\section{Cluster removal and the series-resistance flux}

\subsection{Where conservation of flux enters}

Let silica clusters of $n$ SiO$_2$ units, with concentration $c_n$, grow and shrink by one unit at a time. The monomer concentration is held at $C_1$, and size $N$ is absorbing, $c_N=0$. The forward rate per cluster is $f_n$, with $f_1C_1$ the rate of dimer-forming events per volume. The constrained equilibrium concentrations $C_n$ make each forward rate $f_nC_n$ equal to its reverse. With $u_n=c_n/C_n$, the net flux from $n$ to $n+1$ is
\begin{equation}
J_n=\frac{u_n-u_{n+1}}{R_n},\qquad R_n=\frac{1}{f_nC_n},\qquad u_1=1,\quad u_N=0 .
\label{eq:flux}
\end{equation}
Summing $J_nR_n$ over $n$ gives
\begin{equation}
\sum_{n=1}^{N-1}J_nR_n=1 .
\label{eq:sum}
\end{equation}
If clusters change size but never leave the gas, the steady state has $J_{n-1}=J_n$. This assumption lets the common flux be taken out of the sum:
\begin{equation}
J^{(0)}=\left[\sum_{n=1}^{N-1}\frac{1}{f_nC_n}\right]^{-1},\qquad
u_m^{(0)}=J^{(0)}\sum_{n=m}^{N-1}R_n .
\label{eq:series}
\end{equation}
The sums are over discrete sizes, so no continuous barrier is needed.

\subsection{First correction}

Now let the gas flow remove clusters of every size $2\le m\le N-1$ at the same rate $\lambda$ per cluster, while the monomer stays fixed. The steady balance becomes $J_{m-1}-J_m=\lambda C_mu_m$. With $J_{\mathrm{out}}=J_{N-1}$, it follows that
\begin{equation}
J_n=J_{\mathrm{out}}+\lambda\sum_{m=n+1}^{N-1}C_mu_m .
\end{equation}
Insert this in Eq.~\eqref{eq:sum}, exchange the order of summation, and use $\sum_{n=1}^{m-1}R_n=(1-u_m^{(0)})/J^{(0)}$:
\begin{equation}
J_{\mathrm{out}}=J^{(0)}-\lambda\sum_{m=2}^{N-1}C_mu_m\bigl(1-u_m^{(0)}\bigr).
\end{equation}
No expansion has been made so far. Since $u_m=u_m^{(0)}+O(\lambda)$, the first correction is
\begin{equation}
\frac{J_{\mathrm{out}}}{J^{(0)}}=1-\lambda\tau+O(\lambda^2),\qquad
\tau=\frac{1}{J^{(0)}}\sum_{m=2}^{N-1}C_mu_m^{(0)}\bigl(1-u_m^{(0)}\bigr).
\label{eq:tau}
\end{equation}

\subsection{Size for a silica model at 1500 K}

Take a well-stirred volume with cluster-free feed and residence time 10 ms, so that $\lambda$ is its reciprocal. The monomer partial pressure is $p_1=$ 1 Pa, the monomer mass is $m_1=$ 60.08 amu, and $N=$ 30. The model's constrained equilibrium concentrations are given by
\begin{equation}
\frac{C_n}{C_1}=\exp\!\left[(n-1)\ln S-\theta\,(n^{2/3}-1)\right],
\end{equation}
with assumed supersaturation parameter $\ln S=$ 3 and assumed surface parameter $\theta=$ 9. For spheres that stick at every collision, with assumed monomer radius $r_1=$ 0.22 nm and $C_1=p_1/(k_BT)$,
\begin{equation}
f_n=C_1\pi r_1^2(1+n^{1/3})^2
\sqrt{\frac{8k_BT}{\pi m_1}\left(1+\frac1n\right)}
\left(1-\frac{\delta_{n1}}{2}\right).
\end{equation}
The last factor counts each monomer pair once.

Equation~\eqref{eq:tau} then gives $\tau=$ 0.670 ms and a first-order flux reduction $\lambda\tau$ of 6.70\,\%. Solving the full linear balance with the same inputs gives a reduction of 6.45\,\%. Both values belong to this model and this choice of $N$.

Replacing $u_m$ by $u_m^{(0)}$ in the removal sum makes the flux ratio a straight line in $\lambda$, plotted here with the full linear balance at $T=$ 1500 K, $p_1=$ 1 Pa, $N=$ 30, $\ln S=$ 3 and $\theta=$ 9. The two nearly agree at the text's rate of 100 s$^{-1}$. At faster removal the full result lies increasingly above the line, so the first correction overestimates the loss of flux.

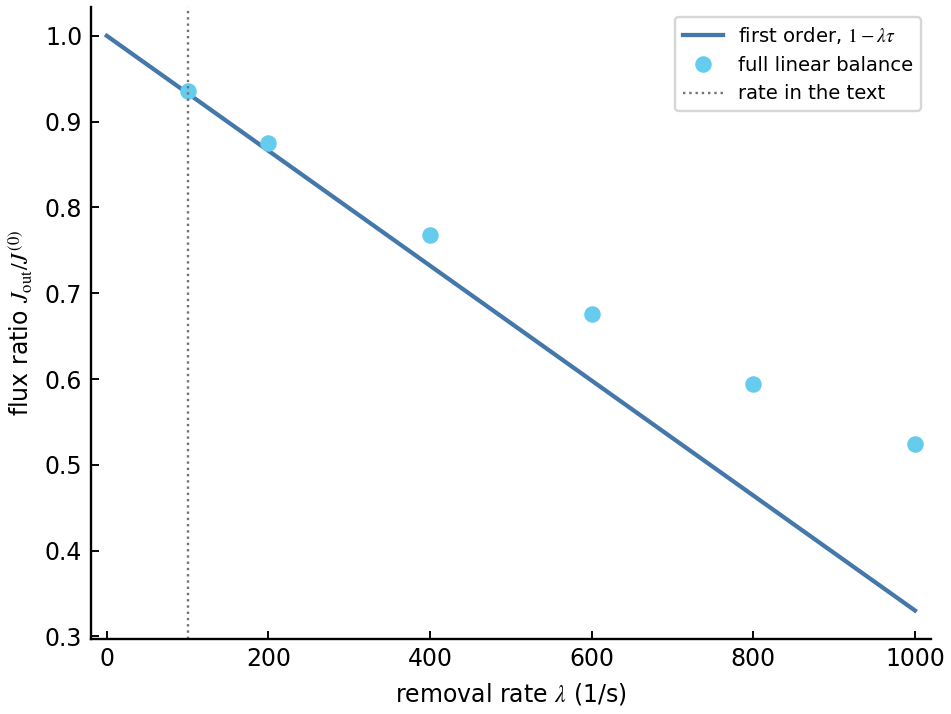

